# Solution key: the hard-wall assumption behind the Fermi-level cusps of a metal film

**Question.** Free electrons of mass $m$ fill a film of thickness $L$ at zero temperature. With $n_s$ electrons per area, $N$ occupied subbands and $E_1=\hbar^2\pi^2/(2mL^2)$, impenetrable walls give

$$E_F=\frac{\pi\hbar^2 n_s}{mN}+E_1\,\frac{(N+1)(2N+1)}{6}.$$

(a) Find where the hard walls enter. (b) Replace them by steps of finite height $V_0$ and derive the first correction to $E_F$. (c) Derive the shift of the cusps. (d) Evaluate both for a film of eight layers.

**Conventions.** Energies are measured from the bottom of the well. The walls stand at $z=0$ and $z=L$, and $m$ is the same on both sides of each wall. Motion in the plane is free, with two spin states per orbital. When the thickness varies, the density $n$ is held fixed, so $n_s=nL$.

## (a) Where the assumption enters [4 marks]

Each subband has the constant density of states $m/(\pi\hbar^2)$ per area above its edge $E_n$. Counting electrons gives

$$n_s=\frac{m}{\pi\hbar^2}\sum_{n=1}^{N}(E_F-E_n)
\quad\Rightarrow\quad
E_F=\frac{\pi\hbar^2n_s}{mN}+\bar E,\qquad \bar E=\frac1N\sum_{n=1}^{N}E_n .$$

The form of the walls has not been used so far. It enters in the next step: a wavefunction that vanishes at both walls has $k_nL=n\pi$, so $E_n=E_1n^2$. The sum of squares then gives $\bar E=E_1(N+1)(2N+1)/6$ and the quoted result.

Subband $N+1$ begins to fill when $E_F=E_{N+1}$. Inserting the hard-wall levels and $n_s=nL$ gives the cusp thickness $L_0$:

$$nL_0^3=\frac{\pi}{12}\,N(N+1)(4N+5).$$

## (b) First correction to the Fermi energy [6 marks]

Let $k_0=\sqrt{2mV_0}/\hbar$. A bound state decays outside the well with the constant $\kappa=\sqrt{k_0^2-k^2}$. Inside, write it as $\sin(kz+\varphi)$. Continuity of the wavefunction and its slope at $z=0$ requires

$$\tan\varphi=\frac{k}{\kappa}\quad\Rightarrow\quad \sin\varphi=\frac{k}{k_0}.$$

The well is symmetric, so each state is even or odd about $z=L/2$. Both cases are contained in

$$k_nL+2\arcsin\frac{k_n}{k_0}=n\pi,\qquad n=1,2,\dots$$

The limit $k_0\to\infty$ restores the hard-wall condition. To first order in $1/k_0$, at fixed $n$ and $L$, the arcsine equals its argument:

$$k_n=\frac{n\pi}{W},\qquad W=L+\frac{2}{k_0}.$$

The film acts as a hard-wall well that is wider by $1/k_0$ on each side. Expanding $1/W^2$ gives

$$E_n=E_1n^2\left(1-\frac{4}{k_0L}\right).$$

The first term of $E_F$ contains no subband energy and stays unchanged at fixed $n_s$ and $N$. The correction is therefore

$$\boxed{\;\delta E_F=-\frac{4}{k_0L}\,E_1\,\frac{(N+1)(2N+1)}{6}\;}$$

It holds as long as the number of occupied subbands remains $N$, which part (d) checks.

## (c) Shift of the cusps [5 marks]

The levels now scale as $1/W^2$, while the number of electrons per area still scales as $L$. The cusp condition becomes

$$L\left(L+\frac{2}{k_0}\right)^2=L_0^3 .$$

Set $L=L_0+\delta L$ and keep first-order terms: $3L_0^2\,\delta L+4L_0^2/k_0=0$. Hence

$$\boxed{\;\delta L=-\frac{4}{3k_0}\;}$$

At this order the shift depends on neither $N$ nor $n$, so all cusps move together to smaller thickness.

The cusp itself survives. Differentiating $E_F$ on its two sides, with $n_s=nL$ and levels $\hbar^2\pi^2n^2/(2mW^2)$, gives the slope change

$$\Delta\!\left(\frac{dE_F}{dL}\right)=-\frac{\hbar^2\pi^2}{2mW^2}\,\frac{4N+5}{6}\left(\frac1L+\frac2W\right).$$

This is nonzero and negative. For $W=L$ it reduces to the hard-wall value $-E_1(4N+5)/(2L)$.

## (d) Size in an eight-layer film [5 marks]

The film is a model metal with an assumed layer spacing of 0.23 nm, an assumed density of 180 electrons per nm³, an assumed barrier $V_0=$ 16 eV and the free-electron mass. The results belong to this model.

The eight layers give $L=$ 1.84 nm and $E_1=$ 0.111 eV. The hard-wall count gives $N=10$, because $E_F$ then lies between the tenth and eleventh edges. With $k_0L=$ 37.7, the correction is

$$\delta E_F=−0.454\ \text{eV},$$

or 3.7 % of the hard-wall Fermi energy in magnitude.

As a check, the full arcsine condition is solved for the lowest eleven levels:

| Walls | $E_F$ (eV) | $E_{11}$ (eV) | $E_{11}-E_F$ (eV) |
|---|---:|---:|---:|
| Hard | 12.20 | 13.44 | 1.23 |
| Finite, first order | 11.75 | 12.01 | 0.262 |
| Finite, full condition | 11.75 | 11.87 | 0.123 |

The eleventh subband is empty in all three rows, so $N=10$ throughout and the correction in (b) applies.

The close agreement of the last two Fermi energies rests on a cancellation. Keeping $1/W^2$ unexpanded raises $E_F$ by 33.7 meV above the first-order value. Replacing $k/k_0$ by the full arcsine then lowers it by 34.8 meV. The excess of the arcsine over its argument grows with $n$, so it lowers the eleventh edge more than the mean of the ten edges below. This is why the gap in the last column is less well reproduced than $E_F$.

For the cusp at which the eleventh subband begins to fill, hard walls give $L_0=$ 1.931 nm, or 8.40 layers. The first-order shift is

$$\delta L=−0.0651\ \text{nm},$$

or 0.28 of a layer spacing towards thinner films. The cusp then lies at 8.11 layers, still above eight.

Compared with hard walls, finite walls in the wider-well approximation $k_n=n\pi/W$ give a lower Fermi energy at every thickness shown, and each cusp lies at a smaller thickness. The figure plots $E_F$ against $L/d$ for both cases, with $1/W^2$ left unexpanded and with $n=$ 180 nm⁻³, $d=$ 0.23 nm and $V_0=$ 16 eV held fixed. The vertical lines mark the cusp of the eleventh subband for hard walls and its position after the first-order shift.

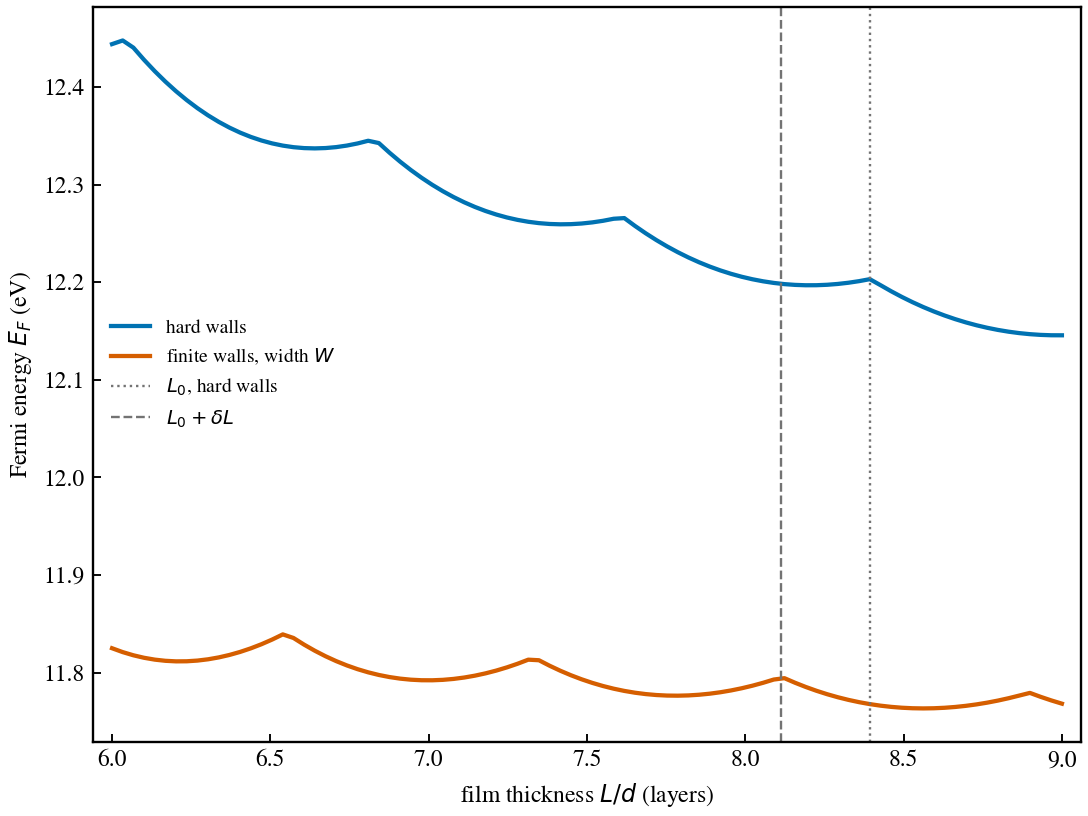

**Answer.** The hard walls enter through $k_nL=n\pi$. Finite walls lower the Fermi energy of the model film by 0.454 eV and move its cusps by 0.065 nm to smaller thickness, both to first order in $1/k_0$.